# Pressure monotonicity of the branching ratio in two-channel decomposition

Let a molecule decompose by two irreversible channels and be energised by strong collisions. If the rate coefficient of the first channel and the ratio of the second coefficient to the first are non-decreasing functions of the internal energy, the thermal branching ratio of channel 2 to channel 1 cannot decrease as the pressure rises, and it is bounded above by its high-pressure value. The result is stated and proved below for general rate coefficients and then evaluated for a model of the two trisilane channels

$$\text{(1)}\quad \mathrm{Si_3H_8\rightarrow SiH_4+H_3SiSiH},\qquad\qquad \text{(2)}\quad \mathrm{Si_3H_8\rightarrow Si_2H_6+SiH_2}.$$

## Premises and definitions

**P1. Reactant and bath.** The reactant is dilute in an inert ideal gas of fixed composition and fixed temperature $T$. The state of a reactant molecule is specified by its internal energy $E\ge 0$. Its density of states $\rho(E)$ is positive for $E>0$ and gives the normalised Boltzmann distribution

$$f(E)=\frac{\rho(E)\,e^{-E/k_BT}}{\int_0^\infty\rho(E')\,e^{-E'/k_BT}\,dE'} .$$

**P2. Strong collisions.** Collisions with the bath occur at random times with a frequency $\omega>0$ that is independent of $E$ and proportional to the pressure $p$. After a collision the energy of the molecule is distributed as $f$, whatever it was before.

**P3. Two irreversible channels.** Between collisions a molecule of energy $E$ reacts through channel $i=1,2$ with a microcanonical first-order rate coefficient $k_i(E)\ge0$ that is independent of pressure. The products do not re-form the reactant. The thermal averages

$$k_i^\infty=\int_0^\infty k_i(E)\,f(E)\,dE$$

are finite and positive. The total coefficient is written $k(E)=k_1(E)+k_2(E)$.

**P4. Ordering in energy.** There is a threshold $E_1>0$ such that both coefficients vanish for $E\le E_1$, while $k_1(E)>0$ for $E>E_1$. Above this threshold both $k_1(E)$ and the microcanonical branching ratio

$$r(E)=\frac{k_2(E)}{k_1(E)}$$

are non-decreasing.

A product of non-negative, non-decreasing functions is non-decreasing, so P4 makes $k_2=rk_1$ and $k=k_1(1+r)$ non-decreasing as well. Channel 2 may have a higher threshold $E_2$, in which case $r=0$ between $E_1$ and $E_2$.

The thermal rate coefficients are defined in a steady state, maintained by supplying reactant with the energy distribution $f$ at a constant rate. If $N$ is the number of reactant molecules and $J_i$ the number that react through channel $i$ per unit time, then

$$K_i=\frac{J_i}{N},\qquad B=\frac{K_2}{K_1}.$$

The capital $K_i$ thus denotes a thermal coefficient at a given pressure, and $B$ is the thermal branching ratio. Energy integrals without limits run from $0$ to $\infty$. Three such integrals enter the result:

$$I_0(\omega)=\int\frac{f}{\omega+k}\,dE,\qquad I_i(\omega)=\int\frac{k_i\,f}{\omega+k}\,dE\quad(i=1,2). \tag{1}$$

## Statement

Under P1–P4 the following hold.

**(a) Thermal coefficients.**

$$K_i=\frac{I_i(\omega)}{I_0(\omega)},\qquad B(\omega)=\frac{I_2(\omega)}{I_1(\omega)}. \tag{2}$$

**(b) Monotonicity.** $B$ is a non-decreasing function of $\omega$, and hence of $p$. It is strictly increasing if $r$ is not constant above $E_1$. If $r$ is constant, $B$ equals that constant at every pressure.

**(c) Bounds.** At every pressure

$$0<B_0\le B(\omega)\le B_\infty, \tag{3}$$

where the bounds are the limits of $B$ for $\omega\to0$ and $\omega\to\infty$,

$$B_0=\frac{\int_{E_1}^\infty (k_2/k)\,f\,dE}{\int_{E_1}^\infty (k_1/k)\,f\,dE},\qquad B_\infty=\frac{k_2^\infty}{k_1^\infty}. \tag{4}$$

All the inequalities in (3) are strict if $r$ is not constant.

**(d) Size of the pressure effect.** The quotient $B/\omega$ is strictly decreasing, so $B$ grows less than in proportion to the pressure. If the mean total coefficient of the molecules that react through channel 2 in the high-pressure limit,

$$\kappa=\frac{1}{k_2^\infty}\int k\,k_2\,f\,dE,$$

is finite, then

$$\frac{\omega}{\omega+\kappa}\le\frac{B(\omega)}{B_\infty}\le1. \tag{5}$$

**(e) Closed samples.** For a sample that starts with the distribution $f$ and receives no further reactant, the ratio of the final yields of the two channels is $B(\omega)$. For a closed sample that decays as a single exponential, the ratio of the two reaction rates also obeys (b) and (c).

## Proof

### Step 1. The steady state

Let $n(E,t)\,dE$ be the number of reactant molecules with energy between $E$ and $E+dE$, so that $N=\int n\,dE$, and let $S$ be the supply rate. Collisions remove molecules from this interval at the rate $\omega n\,dE$, and reaction removes them at the rate $kn\,dE$. There are $\omega N$ collisions per unit time in all, and by P2 a fraction $f\,dE$ of them ends in the interval. The same fraction of the supply enters it. The population therefore obeys the master equation

$$\frac{\partial n}{\partial t}=(\omega N+S)\,f-(\omega+k)\,n. \tag{6}$$

Setting the time derivative to zero gives

$$n(E)=(\omega N+S)\,\frac{f(E)}{\omega+k(E)}.$$

Integration of this population over energy, first alone and then with the weight $k_i$, yields

$$N=(\omega N+S)\,I_0,\qquad J_i=(\omega N+S)\,I_i. \tag{7}$$

To see that these equations have a positive solution, integrate the identity $\omega/(\omega+k)+k_1/(\omega+k)+k_2/(\omega+k)=1$ with the weight $f$:

$$\omega I_0+I_1+I_2=1. \tag{8}$$

Each term on the left is positive, by P2 and P3. The sum $P=I_1+I_2$ therefore lies strictly between $0$ and $1$, and $\omega I_0=1-P$. The first equation of (7) then has the unique solution $N=SI_0/P$, which gives $\omega N+S=S/P$ and $J_i=SI_i/P$. The two reaction rates add up to the supply rate $S$. Division of $J_i$ by $N$ gives $K_i=I_i/I_0$, and the common denominator $I_0$ cancels from $K_2/K_1$. This proves (a).

### Step 2. The branching ratio as an average

Since $k_2=rk_1$ above the threshold and both coefficients vanish below it, (2) can be written

$$B(\omega)=\int_{E_1}^\infty r(E)\,w_\omega(E)\,dE,\qquad w_\omega(E)=\frac{k_1(E)\,f(E)}{[\omega+k(E)]\,I_1(\omega)}. \tag{9}$$

The function $w_\omega$ is non-negative and has unit integral. It is proportional to $k_1n$, so it is the energy distribution of the molecules that react through channel 1. If $r$ is constant, (9) gives $B=r$ at every pressure.

For two collision frequencies $\omega_b>\omega_a>0$, the quotient of the two distributions is a positive constant times

$$\frac{\omega_a+k(E)}{\omega_b+k(E)}=1-\frac{\omega_b-\omega_a}{\omega_b+k(E)}.$$

This expression is non-decreasing in $E$ because $k$ is. A rise in pressure thus reweights the average (9) in favour of higher energies, where $r$ is at least as large. The next step turns this reweighting into an identity with a definite sign.

### Step 3. The difference between two pressures

Bringing the two ratios to a common denominator gives

$$B(\omega_b)-B(\omega_a)=\frac{D}{I_1(\omega_a)\,I_1(\omega_b)},\qquad D=I_2(\omega_b)\,I_1(\omega_a)-I_1(\omega_b)\,I_2(\omega_a).$$

In each product write the factor at $\omega_b$ as an integral over $E$ and the factor at $\omega_a$ as an integral over $E'$. A prime on a function means that it is evaluated at $E'$, and both variables run from $E_1$ to $\infty$. The integrands are non-negative and, by (8), each integral is less than $1$. Fubini's theorem therefore allows the products to be combined into one absolutely convergent double integral:

$$D=\iint k_1f\,k_1'f'\;\frac{r-r'}{(\omega_b+k)(\omega_a+k')}\,dE\,dE'.$$

Exchanging the names of the two integration variables leaves the value unchanged and gives the second form

$$D=-\iint k_1f\,k_1'f'\;\frac{r-r'}{(\omega_b+k')(\omega_a+k)}\,dE\,dE'.$$

Half the sum of the two forms contains the difference

$$\frac{1}{(\omega_b+k)(\omega_a+k')}-\frac{1}{(\omega_b+k')(\omega_a+k)}=\frac{(\omega_b-\omega_a)(k-k')}{(\omega_a+k)(\omega_b+k)(\omega_a+k')(\omega_b+k')}.$$

The numerator on the right results from expanding $(\omega_b+k')(\omega_a+k)-(\omega_b+k)(\omega_a+k')$, in which the terms $\omega_a\omega_b$ and $kk'$ cancel. With the abbreviation

$$h(E)=\frac{k_1(E)\,f(E)}{[\omega_a+k(E)]\,[\omega_b+k(E)]},$$

which is positive above the threshold, the difference of the branching ratios becomes

$$B(\omega_b)-B(\omega_a)=\frac{\omega_b-\omega_a}{2\,I_1(\omega_a)\,I_1(\omega_b)}\iint h\,h'\,(r-r')(k-k')\,dE\,dE'. \tag{10}$$

### Step 4. The sign

The prefactor in (10) and the product $hh'$ are positive. By P4, $r$ and $k$ are both non-decreasing. For $E>E'$ the differences $r-r'$ and $k-k'$ are both non-negative, and for $E<E'$ they are both non-positive. Their product is non-negative in either case, so

$$B(\omega_b)\ge B(\omega_a).$$

Now suppose that $r$ is not constant. Then there are energies $E_d>E_c>E_1$ with $r(E_d)>r(E_c)$. For every $E\ge E_d$ and every $E'$ with $E_1<E'\le E_c$, monotonicity gives $r>r'$ and $k_1\ge k_1'>0$, and hence

$$k=k_1(1+r)>k_1'(1+r')=k'.$$

The integrand of (10) is thus positive on a region of positive area and non-negative elsewhere, so $B(\omega_b)>B(\omega_a)$. Because $\omega$ is proportional to $p$ at fixed temperature and composition, the same inequalities hold between the corresponding pressures. Together with the constant case in Step 2, this proves (b).

### Step 5. The two limits

For $\omega\to\infty$ consider

$$\omega I_i=\int k_i\,f\,\frac{\omega}{\omega+k}\,dE.$$

At each energy the integrand tends to $k_if$, and it is bounded by this same function, which is integrable by P3. The dominated convergence theorem gives $\omega I_i\to k_i^\infty$. The same argument with the bound $f$ gives $\omega I_0\to1$. Consequently $K_i\to k_i^\infty$ and $B\to B_\infty$.

For $\omega\to0$ the integrand of $I_i$ tends to $(k_i/k)f$ above the threshold, vanishes below it, and is bounded by $f$. Dominated convergence gives

$$I_i\to\int_{E_1}^\infty\frac{k_i}{k}\,f\,dE.$$

Both limits are positive, since by P3 each $k_i$ is positive on a set of non-zero Boltzmann weight. Hence $B\to B_0>0$.

A non-decreasing function on $0<\omega<\infty$ lies between its limits at the two ends, and a strictly increasing one lies strictly between them. This proves (c).

### Step 6. Fall-off factors and the size of the effect

Define the fall-off factor of channel $i$ by

$$F_i(\omega)=\frac{\omega I_i}{k_i^\infty}=\int\frac{k_if}{k_i^\infty}\,\frac{\omega}{\omega+k}\,dE. \tag{11}$$

It is an average of $\omega/(\omega+k)$ over energies at which $k>0$. It therefore lies strictly between $0$ and $1$ and increases strictly with $\omega$. Equations (2) and (8) become

$$K_i=\frac{k_i^\infty F_i}{1-P},\qquad P=\frac{k_1^\infty F_1+k_2^\infty F_2}{\omega},\qquad B=B_\infty\,\frac{F_2}{F_1}. \tag{12}$$

The upper bound in (3) is thus equivalent to $F_2\le F_1$, and also to $K_2/k_2^\infty\le K_1/k_1^\infty$. At any pressure, channel 2 retains no larger a fraction of its high-pressure rate coefficient than channel 1 does.

In the quotient $B/\omega=I_2/(\omega I_1)$ the numerator decreases strictly with $\omega$, by (1), and the denominator $k_1^\infty F_1$ increases strictly. The quotient therefore decreases strictly, and for pressures $p_b>p_a$

$$1\le\frac{B(\omega_b)}{B(\omega_a)}<\frac{p_b}{p_a}. \tag{13}$$

For the lower bound in (5), write $k_2f$ as the product of $[k_2f/(\omega+k)]^{1/2}$ and $[k_2f\,(\omega+k)]^{1/2}$. The Cauchy–Schwarz inequality gives

$$(k_2^\infty)^2\le\int\frac{k_2f}{\omega+k}\,dE\;\int k_2f\,(\omega+k)\,dE=I_2\,k_2^\infty\,(\omega+\kappa).$$

Multiplication by $\omega/[(k_2^\infty)^2(\omega+\kappa)]$ yields $F_2\ge\omega/(\omega+\kappa)$. Since $F_1<1$, the last relation in (12) gives $B/B_\infty>F_2$, and (5) follows. This proves (d).

### Step 7. Closed samples

Let $S=0$ and let the initial energy distribution be $f$. A molecule of energy $E$ is subject to three competing first-order processes, with rates $k_1$, $k_2$ and $\omega$. The probability that reaction through channel $i$ comes first is $k_i/(\omega+k)$. Its average over $f$ is $I_i$, and the average probability that a collision comes first is $1-P$. By P2 a collision restores the distribution $f$, after which the same probabilities apply again. Summing over the number $m$ of collisions that precede reaction gives the final yield

$$Y_i=I_i\sum_{m=0}^\infty(1-P)^m=\frac{I_i}{P}.$$

Hence $Y_2/Y_1=B$. The yield $Y_2=B/(1+B)$ is an increasing function of $B$, so it cannot decrease with pressure, and $Y_1=1-Y_2$ cannot increase.

For single-exponential decay, insert $n=N(0)\,g(E)\,e^{-\lambda t}$, with $g\ge0$ and $\int g\,dE=1$, into (6) with $S=0$. This gives

$$g=\frac{\omega f}{z+k},\qquad z=\omega-\lambda.$$

Below the threshold $k=0$ and $f>0$, so $z$ must be positive. The normalisation of $g$ requires

$$I_0(z)=\frac1\omega. \tag{14}$$

For $z>0$ the function $I_0(z)$ is continuous and strictly decreasing. It is at least $z^{-1}\int_0^{E_1}f\,dE$ and at most $z^{-1}$, so it runs from infinity to zero. Equation (14) therefore has a unique root $z(\omega)$, which increases strictly from $0$ to $\infty$ as $\omega$ does. The ratio of the two reaction rates is

$$\frac{\int k_2\,g\,dE}{\int k_1\,g\,dE}=\frac{I_2(z)}{I_1(z)}=B\big(z(\omega)\big).$$

Composition with the increasing function $z(\omega)$ preserves both the monotonicity of $B$ and its two limits. This proves (e).

## The condition on the ratio cannot be dropped

Non-decreasing $k_1$ and $k_2$ do not by themselves imply (b). To construct a counterexample, divide the energies above $E_1$ into a lower and an upper interval of equal Boltzmann weight, and let $k_0$ be a positive rate constant. Take $k_1=k_2=k_0$ in the lower interval, and $k_1=3k_0$, $k_2=k_0$ in the upper one. Both coefficients are non-decreasing, but $r$ falls from $1$ to $1/3$. Equation (2), whose proof did not use the monotonicity of $r$, gives

$$B=\frac{\dfrac{1}{\omega+2k_0}+\dfrac{1}{\omega+4k_0}}{\dfrac{1}{\omega+2k_0}+\dfrac{3}{\omega+4k_0}}=\frac{\omega+3k_0}{2\omega+5k_0},\qquad \frac{dB}{d\omega}=-\frac{k_0}{(2\omega+5k_0)^2}.$$

This branching ratio decreases from $3/5$ to $1/2$ and exceeds its high-pressure value at every finite pressure.

## Numerical illustration: a model of trisilane at 750 K

### The model

Channel 1 gives $\mathrm{SiH_4+H_3SiSiH}$ and channel 2 gives $\mathrm{Si_2H_6+SiH_2}$. The reactant is represented by the classical Rice–Ramsperger–Kassel model of $s$ oscillators,

$$\rho(E)\propto E^{s-1},\qquad k_i(E)=A_i\left(1-\frac{E_i}{E}\right)^{s-1}\quad(E>E_i),$$

with $k_i=0$ for $E\le E_i$. The assumed parameters are:

- an effective number of oscillators $s$ = 14;
- molar threshold energies $N_AE_1$ = 200 kJ/mol and $N_AE_2$ = 220 kJ/mol;
- frequency factors $A_1$ = 5 × 10¹⁴ s⁻¹ and $A_2$ = 5 × 10¹⁵ s⁻¹;
- a hard-sphere collision distance $d$ = 0.4 nm, the sum of the radii of reactant and bath molecule.

The order of the two thresholds is part of these assumptions, and all the numbers that follow are results of the model, not measured properties of trisilane.

The bath gas is hydrogen, and every hard-sphere collision is assumed to be strong. Kinetic theory gives

$$\omega=\frac{p}{k_BT}\,\pi d^2\sqrt{\frac{8k_BT}{\pi\mu}},$$

where $\mu$ is the reduced mass. With masses of 92.32 amu for Si₃H₈ and 2.016 amu for H₂, $\omega/p$ = 1.38 × 10⁵ s⁻¹ Pa⁻¹.

The model satisfies P4. The coefficient $k_1$ increases above $E_1$ because $1-E_1/E$ does and $s>1$. The ratio $r$ vanishes between $E_1$ and $E_2$, and above $E_2$

$$r=\frac{A_2}{A_1}\left(\frac{E-E_2}{E-E_1}\right)^{s-1},\qquad \frac{d}{dE}\,\frac{E-E_2}{E-E_1}=\frac{E_2-E_1}{(E-E_1)^2}>0.$$

Since $r$ is non-decreasing and not constant, $B$ increases strictly with pressure.

### Working formulas

The normalised distribution is $f=E^{s-1}e^{-E/k_BT}/[\Gamma(s)(k_BT)^s]$. Multiplication by $k_i$ replaces $E^{s-1}$ by $A_i(E-E_i)^{s-1}$ above the threshold of channel $i$. With $y=(E-E_i)/k_BT$,

$$k_i\,f\,dE=A_i\,e^{-E_i/k_BT}\;\frac{y^{s-1}e^{-y}}{\Gamma(s)}\,dy.$$

The last factor has unit integral over $y>0$, so

$$k_i^\infty=A_i\,e^{-E_i/k_BT},\qquad B_\infty=\frac{A_2}{A_1}\,e^{-(E_2-E_1)/k_BT}.$$

The same substitution in (11) and in the definition of $\kappa$ gives

$$F_i=\int_0^\infty\frac{y^{s-1}e^{-y}}{\Gamma(s)}\,\frac{\omega}{\omega+k(E_i+yk_BT)}\,dy,\qquad \kappa=\int_0^\infty\frac{y^{s-1}e^{-y}}{\Gamma(s)}\,k(E_2+yk_BT)\,dy. \tag{15}$$

Here $k$ is the sum over both channels. It is less than $A_1+A_2$, so $\kappa$ is finite.

### Results

At 750 K the high-pressure coefficients are $k_1^\infty$ = 5.89 s⁻¹ and $k_2^\infty$ = 2.38 s⁻¹, and their ratio is $B_\infty$ = 0.405. Quadrature of (4) gives $B_0$ = 3.36 × 10⁻⁴. Quadrature of (15), combined with (12), gives the values at finite pressure.

| $p$ (Pa) | $F_1$ | $F_2$ | $B$ | Yield $Y_2$ of Si₂H₆ + SiH₂ (%) |
|---|---|---|---|---|
| limit $p\to0$ | 0 | 0 | 3.36 × 10⁻⁴ | 0.0336 |
| 1 | 0.0310 | 0.00200 | 0.0261 | 2.55 |
| 10 | 0.106 | 0.0147 | 0.0560 | 5.30 |
| 100 | 0.279 | 0.0774 | 0.112 | 10.1 |
| 1000 | 0.547 | 0.266 | 0.197 | 16.5 |
| 10000 | 0.805 | 0.584 | 0.294 | 22.7 |
| 100000 | 0.948 | 0.859 | 0.367 | 26.8 |
| limit $p\to\infty$ | 1 | 1 | 0.405 | 28.8 |

At every finite pressure in the table $F_2<F_1$ and $B_0<B<B_\infty$. Each tenfold rise in pressure raises $B$ by a factor between 1 and 10, in agreement with (13). At 1000 Pa, equation (12) gives $K_1$ = 3.22 s⁻¹ and $K_2$ = 0.635 s⁻¹, so the high-pressure ratio exceeds the model's branching ratio at that pressure by a factor of 2.05.

The second integral in (15) is $\kappa$ = 4.61 × 10⁹ s⁻¹, which equals the collision frequency at the pressure $p_\kappa$ = 3.35 × 10⁴ Pa. In terms of pressure, (5) reads $p/(p+p_\kappa)\le B/B_\infty\le1$. The model's branching ratio is therefore at least nine tenths of $B_\infty$ at every pressure above $9p_\kappa$ = 3.01 × 10⁵ Pa, and at no pressure does its yield of Si₂H₆ + SiH₂ exceed the high-pressure value of 28.8 %.

The plot below shows the model's branching ratio against the pressure of hydrogen at 750 K, together with the two bounds in (5). The ratio $B$ rises monotonically over many decades of pressure and approaches $B_\infty$ = 0.405 from below. The bounds confine it closely at pressures well above $p_\kappa$, whereas below $p_\kappa$ the lower bound falls towards zero much faster than $B$ does.

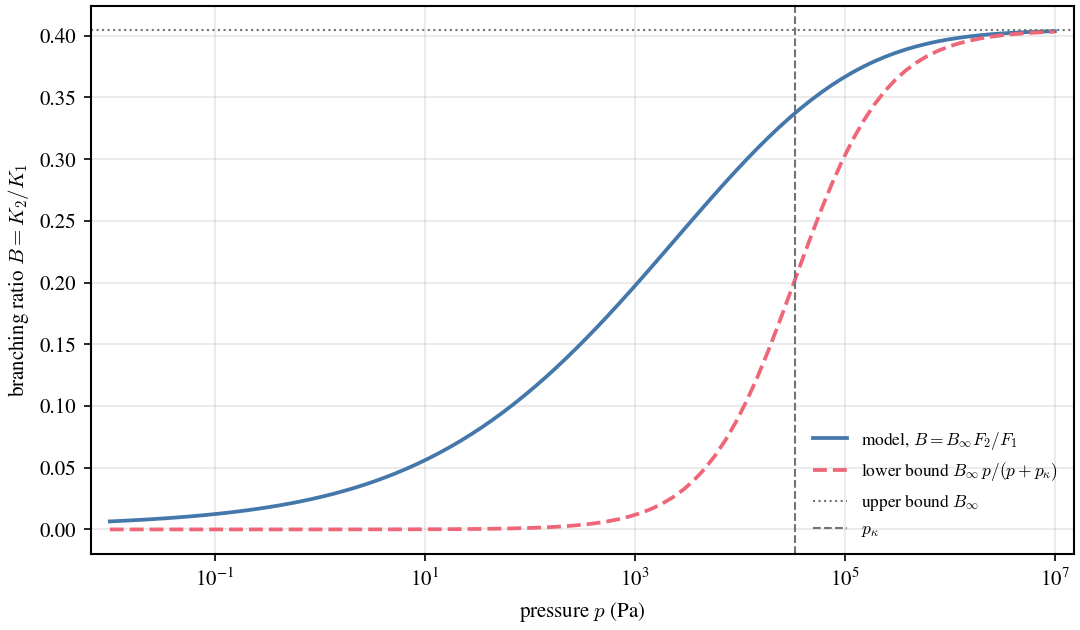

